# Prediction: a higher stacking barrier in a short ferroelectric strip

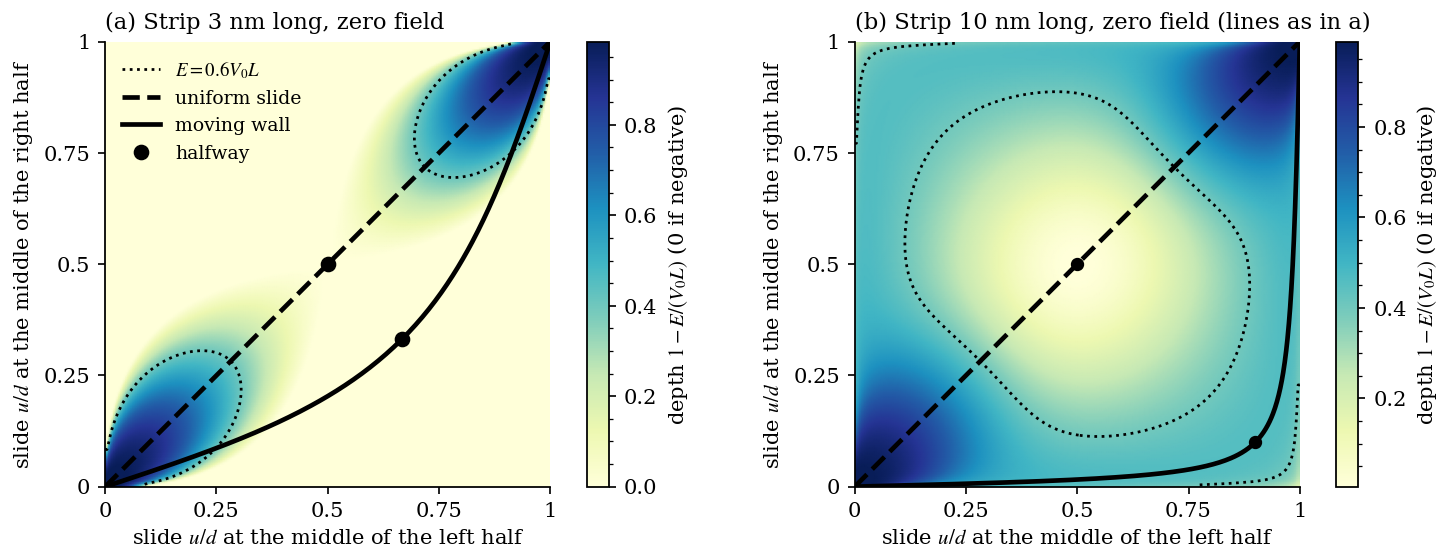

A parallel-stacked WSe₂ bilayer reverses its electric dipole when one layer slides over the other by a distance $d$. The maps come from a continuum elastic model with rough typical inputs. The strip has free ends, the slide $u$ varies only along its length $L$, and its profiles are wall-shaped, with adjustable position and width. $E$ is the energy per strip width and $V_0$ the stacking barrier per area. Dark corners are the two stable stackings; the palest colour means $E\ge V_0L$.

**The change:** keep the strip in (a) at 3 nm, but raise $V_0$ elevenfold, leaving the layers' stiffness and $d$ alone.

A common expectation is that the switching barrier also rises elevenfold. Since the colours show energy divided by $V_0L$, panel (a) would then stay as it is.

**The prediction:** panel (a) will turn into panel (b).

The two panels differ only in strip length. Letting the halves slide by different amounts costs elastic energy of order $Kd^2/L$, where $K$ is the stiffness against relative strain. The stacking energy is of order $V_0L$. The shape of the map therefore depends only on the ratio

$$\frac{Kd^2}{V_0L^2}.$$

Going from 3 to 10 nm divides this ratio by $(10/3)^2\approx11$. So does raising $V_0$ by that factor at fixed length.

Follow the dotted contour to see what this does. In (a) it closes separately around each stable corner, so every route between them must climb above $0.6\,V_0L$. In the altered strip it should instead ring the central hill, leaving a corridor on either side that joins the two stackings. The solid path, on which the left half slides ahead of the right, runs through one of these corridors.

The new barrier can be read in advance from (b). Take the depth at the black dot on the solid path, where that path is highest in energy, and subtract it from one. Multiplying by 11 gives the new barrier in units of the old one, because the original strip switches over the centre of (a) at a cost of exactly $V_0L$. The result is about six: the barrier rises, but by little more than half the expected factor.

Proportionality does hold at first. Up to about a doubling of $V_0$, uniform sliding remains the cheapest route in a 3 nm strip. Beyond that, a stronger preference for the stable stackings makes it worthwhile to strain the layers, so that less of the strip sits in an unfavourable stacking at any one time.

At the full elevenfold increase, the wall's length scale shrinks from 13.6 to about 4 Å, close to the lattice constant of 3.3 Å. The exact match with (b) is thus a prediction for the continuum model; in a crystal, the atomic lattice could begin to hinder the wall.